# Three-electron screened functions and the need for antisymmetry

Hydrogen-like orbitals with one adjustable exponent give two simple trial functions for a three-electron atom. The product $1s^3$ cannot be made antisymmetric. The determinant $1s^22s$ is antisymmetric and gives an upper bound to the ground-state energy. A lower bound for the same Hamiltonian, derived below, proves that for lithium the energy of the product lies beneath that of every antisymmetric state.

## 1. Premises and conventions

We use atomic units: lengths in Bohr radii, energies in hartree and angular momenta in $\hbar$.

**Premise 1 (Hamiltonian).** Three nonrelativistic electrons move around a fixed point nucleus of charge $Z\ge1$, with no external fields and no spin-dependent forces:

$$H=\sum_{i=1}^{3}h_i+\sum_{i<j}\frac1{r_{ij}},\qquad h_i=-\frac12\nabla_i^2-\frac{Z}{r_i}.\tag{1}$$

Here $r_i$ is the distance of electron $i$ from the nucleus and $r_{ij}=|\mathbf r_i-\mathbf r_j|$.

**Premise 2 (Pauli principle).** Each electron has two orthonormal spin states, $\alpha$ and $\beta$. An allowed wavefunction changes sign when the positions and spins of any two electrons are exchanged together.

**Premise 3 (Rayleigh–Ritz principle).** The ground-state energy $E_0$, defined as the bottom of the spectrum of $H$ among antisymmetric functions, is

$$E_0=\inf_{\Psi}\,\langle\Psi|H|\Psi\rangle,\tag{2}$$

where $\Psi$ runs over normalised antisymmetric functions of finite kinetic energy. Any one such function therefore gives an upper bound to $E_0$. A number that none of these expectation values falls below is a lower bound.

**Premise 4 (hydrogen-like spectrum).** The operator $h_i$ has the levels $-Z^2/(2n^2)$ with $n=1,2,\dots$, each with $n^2$ spatial states, and a continuum starting at zero.

The radial integrals over the half-line reduce to

$$\int_0^\infty x^k e^{-bx}\,dx=\frac{k!}{b^{k+1}},\qquad b>0,\quad k=0,1,2,\dots\tag{3}$$

## 2. Screened orbitals and one-electron integrals

We take the $1s$ and $2s$ orbitals of a fictitious nucleus of charge $\zeta>0$. This common exponent is the variational parameter, while the charge in $H$ remains $Z$. With $x=\zeta r$ the orbitals are

$$\phi_n(\mathbf r)=\frac{\zeta^{3/2}}{\sqrt{4\pi}}\,\frac{u_n(x)}{x},\qquad u_1=2x\,e^{-x},\qquad u_2=\frac{x(2-x)}{\sqrt8}\,e^{-x/2}.\tag{4}$$

Their radial products $\rho_{mn}=u_mu_n$ are

$$\rho_{11}=4x^2e^{-2x},\qquad\rho_{22}=\frac{x^2(2-x)^2}{8}\,e^{-x},\qquad\rho_{12}=\frac{x^2(2-x)}{\sqrt2}\,e^{-3x/2}.$$

By Eq. (3), $\rho_{11}$ and $\rho_{22}$ integrate to one and $\rho_{12}$ integrates to zero, so the orbitals are orthonormal for every $\zeta$. The same formula gives $\int_0^\infty\rho_{11}\,dx/x=1$ and $\int_0^\infty\rho_{22}\,dx/x=(4-8+6)/8=1/4$, that is, $\langle1/r\rangle_n=\zeta/n^2$.

Each $\phi_n$ is an eigenfunction of $-\frac12\nabla^2-\zeta/r$ with eigenvalue $-\zeta^2/(2n^2)$. Its kinetic energy is this eigenvalue plus $\zeta\langle1/r\rangle_n$, which makes $\zeta^2/(2n^2)$. Hence

$$\langle\phi_n|h|\phi_n\rangle=\frac{\zeta^2}{2n^2}-\frac{Z\zeta}{n^2}.\tag{5}$$

## 3. Repulsion integrals

The direct and exchange integrals of the real orbitals (4) are defined by

$$J_{mn}=\iint\frac{\phi_m(\mathbf r_1)^2\,\phi_n(\mathbf r_2)^2}{r_{12}}\,d^3r_1\,d^3r_2,$$

$$K_{12}=\iint\frac{\phi_1(\mathbf r_1)\phi_2(\mathbf r_1)\,\phi_1(\mathbf r_2)\phi_2(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2.$$

Subscripts on $J$, $K$ and $\rho$ label orbitals, and those on $r$ label electrons.

### Angular averages

The orbitals are spherical, so a function of $r_{12}$ in these integrals may be replaced by its average over $\mu$, the cosine of the angle between $\mathbf r_1$ and $\mathbf r_2$. From $r_{12}^2=r_1^2+r_2^2-2r_1r_2\mu$ we have $d\mu=-r_{12}\,dr_{12}/(r_1r_2)$, and therefore

$$\overline{r_{12}^{\,k}}=\frac12\int_{-1}^{1}r_{12}^{\,k}\,d\mu=\frac1{2r_1r_2}\int_{|r_1-r_2|}^{r_1+r_2}s^{k+1}\,ds.$$

Let $r_>$ and $r_<$ be the larger and smaller of $r_1$ and $r_2$. The cases $k=-1$ and $k=1$ give

$$\overline{1/r_{12}}=\frac1{r_>},\qquad\overline{r_{12}}=r_>+\frac{r_<^2}{3r_>}.\tag{6}$$

### Potentials of the orbital products

By the first average in Eq. (6), integrating $\phi_m\phi_n/r_{12}$ over one electron leaves the potential $\zeta\,v_{mn}(x)$ acting on the other, where

$$v_{mn}(x)=\frac1x\int_0^x\rho_{mn}(y)\,dy+\int_x^\infty\frac{\rho_{mn}(y)}{y}\,dy.$$

For $\rho_{11}$, integration by parts gives $1-(2x^2+2x+1)e^{-2x}$ for the first integral and $(2x+1)e^{-2x}$ for the second. For $\sqrt2\,\rho_{12}$ it gives $\frac23x^3e^{-3x/2}$ and $\left(-\frac23x^2+\frac49x+\frac8{27}\right)e^{-3x/2}$. Combining the terms,

$$v_{11}=\frac1x-\left(1+\frac1x\right)e^{-2x},\qquad v_{12}=\frac{2\sqrt2}{27}\,(2+3x)\,e^{-3x/2}.$$

### The three integrals

The remaining integration follows from Eq. (3). For two electrons in $1s$,

$$\frac{J_{11}}{\zeta}=\int_0^\infty\rho_{11}v_{11}\,dx=1-4\int_0^\infty(x^2+x)e^{-4x}\,dx=1-\frac38=\frac58.\tag{7}$$

For one electron in $1s$ and one in $2s$, we use $(x^2+x)(2-x)^2=x^4-3x^3+4x$:

$$\frac{J_{12}}{\zeta}=\int_0^\infty\rho_{22}v_{11}\,dx=\frac14-\frac18\int_0^\infty(x^4-3x^3+4x)e^{-3x}\,dx=\frac14-\frac18\cdot\frac{26}{81}=\frac{17}{81}.\tag{8}$$

For the exchange integral, we use $x^2(2-x)(2+3x)=4x^2+4x^3-3x^4$:

$$\frac{K_{12}}{\zeta}=\int_0^\infty\rho_{12}v_{12}\,dx=\frac2{27}\int_0^\infty(4x^2+4x^3-3x^4)e^{-3x}\,dx=\frac2{27}\cdot\frac8{27}=\frac{16}{729}.\tag{9}$$

## 4. Optimising the exponent

Consider an energy made of one term (5) for each electron and a total repulsion $C\zeta$. With $A=\sum_i1/(2n_i^2)$, where $n_i$ is the principal quantum number of the orbital of electron $i$, it reads

$$E(\zeta)=A\zeta^2-2AZ\zeta+C\zeta.\tag{10}$$

The three terms are the kinetic energy, the nuclear attraction and the electron repulsion. Completing the square gives

$$E(\zeta)=A\,[\zeta-(Z-\sigma)]^2-A(Z-\sigma)^2,\qquad\sigma=\frac{C}{2A}.$$

For $Z>\sigma$ the minimum lies at a positive exponent:

$$\zeta_*=Z-\sigma,\qquad E(\zeta_*)=-A(Z-\sigma)^2.\tag{11}$$

The screening constant $\sigma$ is thus the amount by which the repulsion lowers the best exponent below the nuclear charge. At the minimum the kinetic energy $A\zeta_*^2$ equals $-E(\zeta_*)$.

## 5. The product $1s^3$

Place all three electrons in the same orbital:

$$\Phi=\phi_1(\mathbf r_1)\,\phi_1(\mathbf r_2)\,\phi_1(\mathbf r_3).$$

Each electron contributes Eq. (5) with $n=1$, and each of the three pairs contributes $J_{11}$. So $A=3/2$, $C=15/8$ and $\sigma=5/8$, and Eq. (11) gives

$$\boxed{E_{\rm prod}=-\frac32\left(Z-\frac58\right)^2}\tag{12}$$

No spin function $\chi$ turns $\Phi$ into an allowed state. Since $\Phi$ is unchanged by any exchange, Premise 2 would require $\chi$ itself to change sign under every exchange. Expand $\chi$ in the eight products of $\alpha$ and $\beta$ for three electrons. In each product at least two electrons carry the same label, so exchanging those two leaves that product unchanged. Its coefficient must then equal its own negative and vanish. All eight coefficients vanish, and $\chi=0$.

Equation (2) therefore does not apply to $\Phi$. What $E_{\rm prod}$ bounds from above is $E_{\rm free}$, the infimum of $\langle H\rangle$ over normalised functions with no symmetry condition. The antisymmetric functions are a subset of these, so $E_{\rm free}\le E_0$ as well. These two inequalities leave the order of $E_{\rm prod}$ and $E_0$ open.

## 6. The determinant $1s^22s$

Take the three orthonormal spin orbitals $\psi_1=\phi_1\alpha$, $\psi_2=\phi_1\beta$ and $\psi_3=\phi_2\alpha$, and form the Slater determinant

$$\Psi=\frac1{\sqrt6}\sum_\tau\operatorname{sgn}(\tau)\,\psi_{\tau(1)}(1)\,\psi_{\tau(2)}(2)\,\psi_{\tau(3)}(3).$$

The sum runs over the six permutations $\tau$, and the argument $(i)$ stands for the position and spin of electron $i$. Exchanging two electrons exchanges two rows of the determinant and reverses its sign, so Premise 2 holds.

All the orbitals are spherical, so the total orbital angular momentum is zero. The spin projection is $1/2$. The spin-raising operator turns $\psi_2$ into $\psi_1$, which makes two columns equal and annihilates $\Psi$. The total spin is therefore $1/2$, and $\Psi$ is a $^2S$ state.

### Expectation value

The operator $H$ is unchanged when the electrons are relabelled. Each of the six terms of the bra therefore gives the same contribution, and this cancels the factor $1/6$:

$$\langle\Psi|H|\Psi\rangle=\sum_\tau\operatorname{sgn}(\tau)\,\langle\psi_1\psi_2\psi_3|H|\psi_{\tau(1)}\psi_{\tau(2)}\psi_{\tau(3)}\rangle.$$

With $H$ replaced by $1$, orthonormality removes every term but the identity permutation, so $\Psi$ is normalised.

For a term $h_i$, the overlaps of the other two electrons vanish unless $\tau$ leaves both in place, which forces $\tau$ to be the identity. For a term $1/r_{ij}$, the overlap of the third electron vanishes unless $\tau$ leaves it in place. This allows the identity, with a plus sign, and the exchange of $i$ and $j$, with a minus sign. Hence

$$\langle\Psi|H|\Psi\rangle=\sum_i\langle\psi_i|h|\psi_i\rangle+\sum_{i<j}\left[\langle\psi_i\psi_j|r_{12}^{-1}|\psi_i\psi_j\rangle-\langle\psi_i\psi_j|r_{12}^{-1}|\psi_j\psi_i\rangle\right].$$

The repulsion does not act on spin, so the exchange term vanishes for a pair of opposite spins. The three pairs contribute as follows.

| Pair | Repulsion |
|---|---|
| $1s\alpha$, $1s\beta$ | $J_{11}$ |
| $1s\beta$, $2s\alpha$ | $J_{12}$ |
| $1s\alpha$, $2s\alpha$ | $J_{12}-K_{12}$ |

The energy has the form (10), with $A=\frac12+\frac12+\frac18=\frac98$ and, from Eqs. (7)–(9), with $C$ equal to

$$c=\frac{J_{11}+2J_{12}-K_{12}}{\zeta}=\frac58+\frac{34}{81}-\frac{16}{729}=\frac{5965}{5832}.$$

The screening constant is $\sigma=4c/9$. Since $\Psi$ is antisymmetric, Eqs. (2) and (11) give

$$\boxed{E_0\le E_{\rm det}=-\frac98\left(Z-\frac{4c}{9}\right)^2}\tag{13}$$

The plain product $\psi_1(1)\psi_2(2)\psi_3(3)$ has the same occupations but lacks the exchange term. Its minimum energy, which we call $E_{\rm dir}$, is the expression in Eq. (13) with $c$ replaced by $\frac58+\frac{34}{81}$. The difference $E_{\rm dir}-E_{\rm prod}$ is then the cost of moving one electron from $1s$ to $2s$, and $E_{\rm dir}-E_{\rm det}$ is the gain from exchange.

## 7. A lower bound for antisymmetric states

To prove $E_{\rm prod}<E_0$ it suffices to find a lower bound to $E_0$ that lies above $E_{\rm prod}$. We split $H$ into pair operators, bound each of them, and use antisymmetry to limit the weight of the lowest pair state.

### Step 1: split into pairs

Each electron belongs to two of the three pairs, so

$$H=\sum_{i<j}G_{ij},\qquad G_{ij}=\frac12(h_i+h_j)+\frac1{r_{ij}}.\tag{14}$$

The operator $G_{12}$ commutes with the exchange of $\mathbf r_1$ and $\mathbf r_2$. It therefore acts separately on the spatially symmetric sector $(+)$ and the spatially antisymmetric sector $(-)$.

By Premise 4, $\frac12(h_1+h_2)$ has the levels $-\frac{Z^2}{4}\left(n^{-2}+n'^{-2}\right)$ and a continuum starting at $-Z^2/4$. Its three lowest levels are $-Z^2/2$, $-5Z^2/16$ and $-5Z^2/18$, for $(n,n')=(1,1)$, $(1,2)$ and $(1,3)$. The first belongs to the symmetric sector, and the other two occur in both sectors.

### Step 2: bound the repulsion from below

Within one sector, let $e_0$ and $e_1$ be the lowest two levels of $\frac12(h_1+h_2)$, and let $\Lambda$ project on the eigenspace of $e_0$. Choose a function $W(\mathbf r_1,\mathbf r_2)\ge r_{12}$ and a number $w$ such that $\langle\eta|W|\eta\rangle\le w\langle\eta|\eta\rangle$ for every $\eta$ in that eigenspace.

For a normalised function $f$ in the sector, put $p=\langle\Lambda f|f\rangle=\langle\Lambda f|\Lambda f\rangle$, so that $0\le p\le1$. The Cauchy–Schwarz inequality for $W^{1/2}\Lambda f$ and $W^{-1/2}f$ gives

$$p^2\le\langle\Lambda f|W|\Lambda f\rangle\,\langle f|W^{-1}|f\rangle\le w\,p\,\langle f|r_{12}^{-1}|f\rangle.$$

The repulsion is thus at least $p/w$. The one-electron part is at least $p\,e_0+(1-p)\,e_1$. Their sum is linear in $p$ and takes its least value at $p=0$ or $p=1$, so

$$\langle f|G_{12}|f\rangle\ge\min\left(e_0+\frac1w,\;e_1\right).\tag{15}$$

### Step 3: the symmetric sector

The lowest eigenspace consists of $1s^2$ with $\zeta=Z$. Choose $W=r_{12}$, so that $w$ is the mean of $r_{12}$ in this state. The two orderings of the radii contribute equally, and the second average in Eq. (6) gives

$$Zw=2\int_0^\infty dy\,\rho_{11}(y)\int_y^\infty dx\,\rho_{11}(x)\left(x+\frac{y^2}{3x}\right).$$

Carrying out the inner integral by parts and the outer one with Eq. (3),

$$Zw=8\int_0^\infty y^2\left(\frac83y^3+\frac{10}3y^2+3y+\frac32\right)e^{-4y}\,dy=\frac58+\frac58+\frac9{16}+\frac38=\frac{35}{16}.$$

By Eq. (15), $G_{12}$ in this sector is at least

$$g_+=\min\left(-\frac{Z^2}{2}+\frac{16Z}{35},\;-\frac{5Z^2}{16}\right).\tag{16}$$

### Step 4: the antisymmetric sector

The lowest eigenspace is spanned by four antisymmetrised products of $1s$ with $2s$ or with one of the three $2p$ orbitals, all with $\zeta=Z$. Choose $W=r_1+r_2$, which is at least $r_{12}$ by the triangle inequality.

This $W$ commutes with rotations, and no two of the four states share both angular momentum quantum numbers, so its matrix is diagonal. Because the two orbitals in each state are orthogonal, each diagonal element is the sum of their mean radii.

The normalised $2p$ radial function is $u_{2p}=x^2e^{-x/2}/\sqrt{24}$. Equation (3) gives the mean radii $3/(2Z)$ for $1s$, $6/Z$ for $2s$ and $5/Z$ for $2p$. The largest diagonal element is $w=15/(2Z)$, and $G_{12}$ in this sector is at least

$$g_-=\min\left(-\frac{5Z^2}{16}+\frac{2Z}{15},\;-\frac{5Z^2}{18}\right).\tag{17}$$

Both entries in Eq. (17) exceed $-5Z^2/16$, while $g_+$ does not, so $g_+<g_-$.

### Step 5: apply the Pauli principle

Let $\Pi_{ij}$ project on functions symmetric in $\mathbf r_i$ and $\mathbf r_j$. The bounds (16) and (17) hold for every fixed value of the spins and of the third position. Summing over pairs for any normalised antisymmetric $\Psi$ gives

$$\langle H\rangle\ge N_+\,g_++(3-N_+)\,g_-,\qquad N_+=\sum_{i<j}\langle\Pi_{ij}\rangle.\tag{18}$$

By Premise 2, the part of $\Psi$ that is symmetric in two positions is antisymmetric in the corresponding spins, so it is a spin singlet of that pair. The product $\mathbf s_i\cdot\mathbf s_j$ of the spin operators equals $-3/4$ on a singlet and $1/4$ on a triplet. Acting on $\Psi$, the projector $\Pi_{ij}$ therefore equals $\frac14-\mathbf s_i\cdot\mathbf s_j$.

The total spin obeys $\mathbf S^2=\frac94+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$. For three electrons $S$ is $1/2$ or $3/2$, so $\langle\mathbf S^2\rangle\ge3/4$ and

$$N_+=\frac{15}{8}-\frac12\langle\mathbf S^2\rangle\le\frac32.$$

Since $g_+<g_-$, the right side of Eq. (18) decreases as $N_+$ grows, and its least allowed value is at $N_+=3/2$. With Eq. (2),

$$\boxed{E_0\ge E_{\rm low}=\frac32\,(g_++g_-)}\tag{19}$$

The product $\Phi$ is symmetric in all three pairs and has $N_+=3$, twice the largest value that antisymmetry allows. It is therefore not subject to the bound (19).

## 8. Numerical illustration: the lithium ground state

For lithium the nuclear charge is $Z$ = 3. Equations (10)–(13), with $c$ = 1.02281, give the following values for the Hamiltonian (1).

| Quantity | Product $1s^3$ | Determinant $1s^22s$ |
|---|---|---|
| Screening constant $\sigma$ | 0.6250 | 0.4546 |
| Best exponent $\zeta_*$ | 2.3750 | 2.5454 |
| Kinetic energy (hartree) | 8.461 | 7.289 |
| Nuclear attraction (hartree) | -21.375 | -17.182 |
| Electron repulsion (hartree) | 4.453 | 2.603 |
| Total energy (hartree) | -8.461 | -7.289 |

The determinant lies 1.172 hartree above the product. Moving one electron from $1s$ to $2s$ costs 1.228 hartree, and exchange returns 0.056 hartree. The rise in energy thus comes from the change of occupation that antisymmetry enforces.

Equations (16) and (17) give $g_+$ = -3.1286 hartree and $g_-$ = -2.5000 hartree, so Eq. (19) gives $E_{\rm low}$ = -8.443 hartree. The energies are ordered as

$$E_{\rm prod}<E_{\rm low}\le E_0\le E_{\rm det}.$$

Under Premises 1–4, the ground-state energy of lithium lies between -8.443 and -7.289 hartree, and the determinant supplies the upper end of this interval. The product energy of -8.461 hartree lies at least 0.018 hartree below the energy of every state that the Pauli principle allows.

The plot below shows $E_{\rm prod}$, $E_{\rm det}$ and $E_{\rm low}$ from Eqs. (12), (13) and (19), each divided by $Z^2$, with the nuclear charge treated as a continuous variable. The ground-state energy $E_0$ lies between the two bounds, and the product energy drops below the lower one at $Z$ = 2.98. Lithium lies just beyond this crossing, which is why its margin is so narrow; the gap widens for larger $Z$.

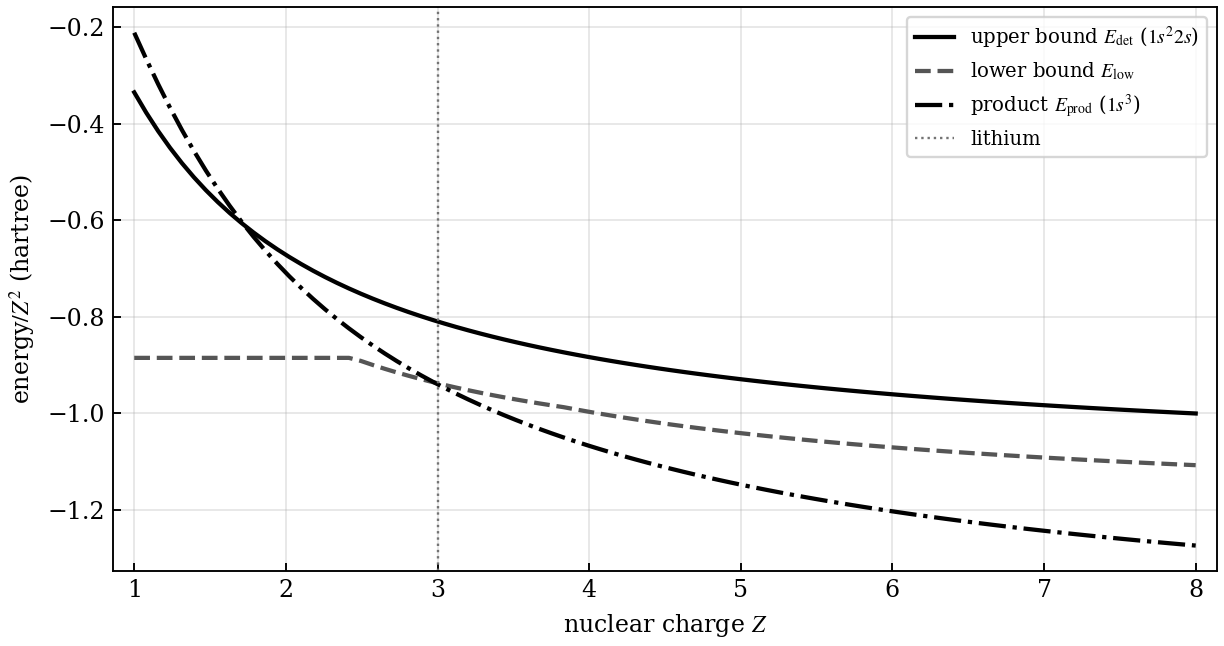

